# One sound speed for three branches: an assumption of the Debye model

**Student:** The Debye heat capacity contains a single temperature $\theta$. A solid has one longitudinal and two transverse acoustic branches. Why not three temperatures?

**Lecturer:** Because the derivation gives all three branches the same speed. Take $N$ atoms in a volume $V$, with $n=N/V$, harmonic vibrations and $\omega=vq$. Each branch has $N$ modes, which fill a sphere of radius $q_D=(6\pi^2n)^{1/3}$ in wavevector space. With $\omega_D=vq_D$, the three equal branches add up to

$$g(\omega)=\frac{9N\omega^2}{\omega_D^3},\qquad 0\le\omega\le\omega_D .$$

Setting $\theta=\hbar\omega_D/k_B$ and $x=\theta/T$, we get

$$U=\tfrac98Nk_B\theta+3Nk_BT\,D_3(x),\qquad D_3(x)=\frac{3}{x^3}\int_0^x\frac{t^3\,dt}{e^t-1},$$

$$C_V=3Nk_B\,c(x),\qquad c(x)=4D_3(x)-\frac{3x}{e^x-1}.$$

**Student:** And if the speeds differ?

**Lecturer:** Keep the linear dispersion and the sphere, but give branch $i$ its own speed $v_i$. It still has $N$ modes, now with density $3N\omega^2/\omega_i^3$ up to $\omega_i=v_iq_D$. With $\theta_i=\hbar v_iq_D/k_B$,

$$C_V=Nk_B\sum_{i=1}^{3}c(\theta_i/T).$$

**Student:** I could hide that in a suitable average speed.

**Lecturer:** At low temperature, yes. There $c(x)\to4\pi^4/(5x^3)$, so the $T^3$ law is preserved if

$$\frac1{\theta^3}=\frac13\sum_i\frac1{\theta_i^3},\qquad\text{that is}\qquad \frac1{v^3}=\frac13\sum_i\frac1{v_i^3}.$$

We adopt this definition of $v$ and $\theta$.

**Student:** Then what is left to correct?

**Lecturer:** The high-temperature side. With $y=\hbar\omega/k_BT$, one mode contributes

$$k_B\frac{y^2e^y}{(e^y-1)^2}=k_B\left(1-\frac{y^2}{12}+O(y^4)\right).$$

Within a branch, $y$ has the normalized weight $3y^2/x^3$ on $0\le y\le x$, so the mean of $y^2$ is $3x^2/5$. Hence $c(x)=1-x^2/20+O(x^4)$. Subtracting the single-speed result from the three-speed result gives the first correction:

$$\boxed{\frac{\Delta C_V}{3Nk_B}=-\frac{\langle\theta_i^2\rangle-\theta^2}{20\,T^2}+O(T^{-4})}$$

where $\langle\theta_i^2\rangle=\frac13\sum_i\theta_i^2$.

**Student:** Could the sign go either way?

**Lecturer:** No. Put $s_i=v_i^{-3}$. The function $s^{-2/3}$ is convex for $s>0$, so Jensen's inequality gives $\langle v_i^2\rangle\ge v^2$. Unequal speeds make the inequality strict, and this term then lowers $C_V$.

**Student:** Show me numbers. Does KCl even qualify? It has two kinds of ion.

**Lecturer:** We treat it as pseudo-monatomic: every ion gets the mean mass $m$ of K (39.098 amu) and Cl (35.45 amu), and $N$ counts ions. The cubic cell holds eight ions, so $n=8/a^3$ and $\rho=nm$. The compiled lattice constant is $a=$ 6.29 Å (Wikipedia). The compiled elastic constants are $C_{11}=$ 40.78 GPa, $C_{12}=$ 6.9 GPa and $C_{44}=$ 6.33 GPa (Oses 2018). We use them at $T=$ 300 K.

For an isotropic model, take the Voigt averages

$$K=\frac{C_{11}+2C_{12}}3,\qquad G=\frac{C_{11}-C_{12}+3C_{44}}5,$$

with $v_L^2=(K+\tfrac43G)/\rho$ and $v_T^2=G/\rho$.

| | speed (m/s) | temperature (K) |
|---|---:|---:|
| longitudinal | 4030 | 381 |
| transverse, twice | 2310 | 218 |
| single-speed model | 2560 | 242 |

The boxed term is −1.19 % of $3Nk_B$. Evaluating the full functions $c$ instead gives −1.09 %. The first term therefore has the right sign and overstates the magnitude.

The full reduction of $C_V$ passes through a maximum and falls off again on cooling, while the boxed term keeps growing as $1/T^2$. Both are plotted for KCl against temperature on logarithmic axes, with the Debye temperatures held at the tabulated 381 K, 218 K (twice) and 242 K. Towards high temperature the curves merge, and at the marked 300 K they are already close.

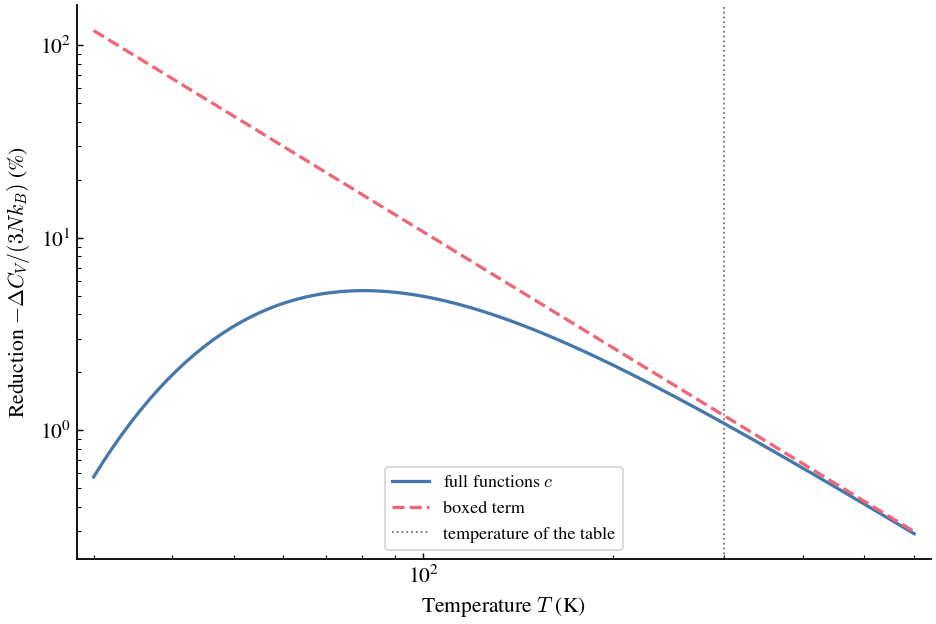

**Student:** About one percent. Hardly worth an office hour.

**Lecturer:** Compare it with what the model predicts at this temperature. The single-speed $C_V$ lies 3.19 % below $3Nk_B$. The full correction enlarges that shortfall by 34.0 % of itself.

**Student:** But you replaced a cubic crystal by an isotropic one.

**Lecturer:** That leaves one of the two averages unchanged. For a unit direction $\hat q$, the squared speeds are the eigenvalues of the Christoffel matrix divided by $\rho$. Its diagonal elements are $C_{11}\hat q_j^2+C_{44}(1-\hat q_j^2)$, so its trace is $C_{11}+2C_{44}$ in every direction. The Voigt model has the same sum, since

$$K+\tfrac43G+2G=C_{11}+2C_{44}.$$

Thus $\langle\theta_i^2\rangle$ is the same for the cubic crystal with the same sphere and linear dispersion. The trace does not fix the inverse-cube average, so $\theta$, and with it the size of the correction, belongs to the isotropic model.